## Exponential doping tail from surface segregation

Closing the dopant source during epitaxy stops the supply of atoms to the surface, but it does not remove the atoms already there. If these atoms partly stay on the advancing surface instead of being buried, they continue to dope the film. The shape of the resulting tail follows from a conservation law and one rule for incorporation.

### Premises and conventions

Consider arsenic in a silicon film that grows along its surface normal.

1. The surface is flat and laterally uniform. It advances at the rate $g(t)\ge 0$, a thickness per unit time.
2. Arsenic is either in a surface reservoir of areal density $n_s$ (atoms per area) or fixed in the solid at concentration $C$ (atoms per volume). The reservoir is assigned no thickness. Arsenic in the solid does not diffuse.
3. The concentration incorporated at the growth front is proportional to the surface density at that moment,
$$C=\frac{n_s}{D}. \tag{1}$$
The segregation length $D$ is constant during growth. It has the dimension of length and is not a diffusion coefficient.
4. The source closes abruptly. From then on no arsenic arrives, and none desorbs.

The coordinate $z$ is the thickness grown since the source closed, so $z=0$ marks the position of the surface at closure and $z>0$ lies in the cap. Because the solid is frozen, $C(z)$ is the concentration that was incorporated when the surface passed $z$. The surface density at closure is $n_0=n_s(0)$. The symbol $C$ counts arsenic atoms, whether or not they are electrically active.

### Balance at the surface

During a time $dt$ the film thickens by $dz=g\,dt$. The new slice takes up $C\,dz$ arsenic atoms per unit area. With neither arrival nor desorption, the reservoir loses exactly this number:
$$dn_s=-C\,dz. \tag{2}$$
Inserting the incorporation rule (1) gives
$$\frac{dn_s}{dz}=-\frac{n_s}{D}. \tag{3}$$

To solve this equation, differentiate the product $n_s e^{z/D}$:
$$\frac{d}{dz}\left(n_s e^{z/D}\right)=e^{z/D}\left(\frac{dn_s}{dz}+\frac{n_s}{D}\right)=0 .$$
The product is therefore constant, and its value at $z=0$ is $n_0$. Hence
$$n_s(z)=n_0e^{-z/D}, \tag{4}$$
and a second use of (1) gives the doping tail
$$\boxed{C(z)=\frac{n_0}{D}\,e^{-z/D},\qquad z\ge 0.} \tag{5}$$

The concentration falls by a factor of ten over a thickness $\Delta_{10}$ for which $e^{-\Delta_{10}/D}=1/10$. Thus
$$\Delta_{10}=D\ln 10, \tag{6}$$
where $\ln 10$ is 2.303 to four figures. The same thickness separates any two points of the tail whose concentrations differ by a factor of ten.

The growth rate has dropped out. Written in time, the solution is
$$n_s(t)=n_0\exp\left[-\frac{1}{D}\int_0^t g(t')\,dt'\right],$$
where $t=0$ is the moment of closure. A change of growth rate at constant $D$ alters the time needed to grow the tail, but not its profile in depth. During a pause with $g=0$ the surface density stays constant. Under premise 4, a pause therefore does not shorten the tail.

### Conservation and the meaning of $D$

When the cap has reached thickness $H$, the arsenic buried in it amounts to
$$\int_0^H C(z)\,dz=n_0\left(1-e^{-H/D}\right).$$
The surface still carries $n_0e^{-H/D}$. The two parts add to $n_0$, as conservation requires. As $H\to\infty$, the whole initial reservoir is buried in the tail.

The normalized distribution of burial depths is $C(z)/n_0=e^{-z/D}/D$. Its mean follows by integration by parts:
$$\langle z\rangle=\int_0^\infty \frac{z}{D}e^{-z/D}\,dz
=\left[-ze^{-z/D}\right]_0^\infty+\int_0^\infty e^{-z/D}\,dz=D. \tag{7}$$
The segregation length is thus the mean thickness through which an arsenic atom rides with the surface before it is buried.

### The same law layer by layer

A crystal grows in layers, so it is useful to connect $D$ with an incorporation probability. Let each layer have thickness $a$, and let a fraction $p$ of the surface arsenic be buried when one layer is added, with $0<p<1$. If $n_j$ is the surface density after $j$ complete layers of the cap, then
$$n_{j+1}=(1-p)n_j,\qquad n_j=n_0(1-p)^j. \tag{8}$$
Matching this to (4) at $z=ja$ requires $(1-p)^j=e^{-ja/D}$ for every $j$, which gives
$$p=1-e^{-a/D},\qquad D=-\frac{a}{\ln(1-p)}. \tag{9}$$

The next layer contains $pn_j$ atoms per area. The continuous profile assigns to the same layer
$$\int_{ja}^{(j+1)a}\frac{n_0}{D}e^{-z/D}\,dz
=n_0e^{-ja/D}\left(1-e^{-a/D}\right)=pn_j. \tag{10}$$
The discrete and continuous descriptions therefore agree on the content of every layer when $p$ and $D$ are related by (9). Equation (5) is a smooth interpolation that preserves these contents.

### How the doped layer sets the initial density

The tail needs $n_0$, which is determined by growth before the source closes. Let $x$ be the thickness grown since the source opened. Start with an arsenic-free surface, and let $F$ be the net number of arsenic atoms entering the reservoir per area and time. Keep $F$ and $g>0$ constant, and again exclude desorption. The arrival per unit area and grown thickness is $S=F/g$, which has the dimension of a concentration. The balance becomes
$$\frac{dn_s}{dx}=S-\frac{n_s}{D},\qquad n_s(0)=0. \tag{11}$$
Multiplication by $e^{x/D}$ turns the equation into
$$\frac{d}{dx}\left(n_se^{x/D}\right)=Se^{x/D}.$$
Integration from $0$ to $x$ gives $n_se^{x/D}=SD(e^{x/D}-1)$. Therefore
$$n_s(x)=SD\left(1-e^{-x/D}\right),\qquad
C(x)=S\left(1-e^{-x/D}\right). \tag{12}$$

The same length $D$ governs the rise and the fall of the profile. If the source closes after a doped thickness $w$, then $z=x-w$ in the cap and
$$n_0=\frac{FD}{g}\left(1-e^{-w/D}\right). \tag{13}$$
The surface density does not jump at closure, so by (1) the concentration is continuous there. Its slope does jump: it changes from $(S/D)e^{-w/D}$ to $-(S/D)(1-e^{-w/D})$.

The total arrival is $Sw$. The amount missing from the doped layer, relative to a uniform concentration $S$, is
$$\int_0^w\left[S-C(x)\right]dx=S\int_0^w e^{-x/D}\,dx
=SD\left(1-e^{-w/D}\right)=n_0. \tag{14}$$
The arsenic that forms the tail is exactly the arsenic missing from the rising part of the doped layer.

### Cap thickness for a target concentration

Let $C_t$ be a target concentration with $0<C_t\le n_0/D$. Setting $C(z_t)=C_t$ in (5) and taking the logarithm gives
$$z_t=D\ln\frac{n_0}{DC_t}. \tag{15}$$
Suppose that a treatment at closure leaves a fraction $r$ of the surface arsenic, with $0<r\le 1$, and changes neither $D$ nor the surface position. The new initial density is $rn_0$. As long as $rn_0/D\ge C_t$, the required thickness decreases by $D\ln(1/r)$. Removing nine tenths of the surface arsenic thus saves one decade length $\Delta_{10}$.

The effect of $D$ at a fixed depth is not monotonic. With $n_0$ and $z>0$ held fixed,
$$\frac{\partial C}{\partial D}=\frac{n_0(z-D)}{D^3}e^{-z/D}. \tag{16}$$
The derivative is positive for $D<z$ and negative for $D>z$, so the concentration at depth $z$ is largest when $D=z$. This yields a bound that does not require the value of $D$:
$$C(z)\le\frac{n_0}{ez}. \tag{17}$$
For small $D$, most of the arsenic is buried before the surface reaches $z$. For large $D$, most of it is still on the surface when $z$ is passed.

### What desorption would change

The role of the no-desorption premise becomes visible when it is relaxed. Let arsenic desorb at the rate $k n_s$ per area and time, with constant $k\ge 0$ and constant $g>0$. Each grown thickness $dz$ takes the time $dz/g$, so
$$\frac{dn_s}{dz}=-\left(\frac{1}{D}+\frac{k}{g}\right)n_s.$$
The incorporation rule (1) is unchanged. The tail becomes
$$C(z)=\frac{n_0}{D}e^{-z/L},\qquad
\frac{1}{L}=\frac{1}{D}+\frac{k}{g}. \tag{18}$$
Its prefactor still contains $D$, whereas its decay length is $L\le D$. The buried dose is
$$\int_0^\infty C(z)\,dz=n_0\frac{L}{D}=\frac{n_0g}{g+kD}, \tag{19}$$
and the remainder of $n_0$ has desorbed.

A logarithmic plot of the tail gives the slope $-1/L$ and the intercept $n_0/D$. These two quantities do not determine the three unknowns $n_0$, $D$ and $k/g$. An independent value of $n_0$ supplies $D$ from the intercept, after which the slope supplies $k/g$. For $k=0$, equation (18) returns to (5), and the slope alone gives $D$.

### Illustration: an arsenic tail in silicon grown at 700 °C

Take a model silicon film grown at a constant 700 °C, with an assumed arsenic segregation length $D$ = 20 nm at this temperature. The temperature enters the calculation through this assumed value. The results below therefore belong to the model. All premises of (5) and (13) apply, including the absence of desorption.

The given conditions are a growth rate $g$ = 0.2 nm/s, a net arsenic arrival rate $F$ = 10¹¹ cm$^{-2}$ s$^{-1}$ while the source is open, and a doped thickness $w$ = 100 nm. The cap grows at the same rate. The target concentration is $C_t$ = 10¹⁶ cm$^{-3}$.

**Surface density at closure.** The arrival per grown volume is $S=F/g$ = 5.00 × 10¹⁸ cm$^{-3}$. Equation (13) then gives $n_0$ = 9.93 × 10¹² cm$^{-2}$. The tail starts at $n_0/D$ = 4.97 × 10¹⁸ cm$^{-3}$.

**Slope.** Equation (6) gives a decade length $\Delta_{10}$ = 46.1 nm.

**Profile.** Equations (4) and (5) give the following values in the cap. The last column is the fraction of $n_0$ still on the surface when it passes the stated depth.

| Depth $z$ (nm) | $C(z)$ (cm$^{-3}$) | $n_s(z)/n_0$ (%) |
|---:|---:|---:|
| 50 | 4.08 × 10¹⁷ | 8.21 |
| 100 | 3.35 × 10¹⁶ | 0.674 |
| 150 | 2.75 × 10¹⁵ | 0.0553 |

**Required cap.** The initial tail concentration exceeds the target by 2.70 decades. Equation (15) gives
$$z_t=D\ln\frac{n_0}{DC_t},$$
which evaluates to 124 nm. At the stated growth rate this thickness takes 621 s to grow. When the surface reaches $z_t$, it still carries $DC_t$ = 2.00 × 10¹⁰ cm$^{-2}$ of arsenic, and the concentration incorporated there equals the target.

The tail crosses the target concentration at a greater depth when the segregation length is larger, although all three curves start at nearly the same concentration. They show $C(z)$ on a logarithmic scale for $D$ = 15 nm, 20 nm and 30 nm, with $g$ = 0.2 nm/s, $F$ = 10¹¹ cm$^{-2}$ s$^{-1}$ and $w$ = 100 nm held fixed.

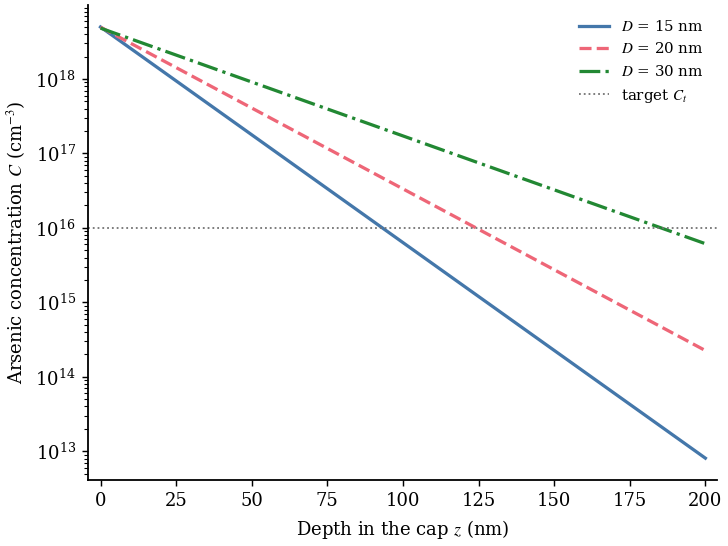

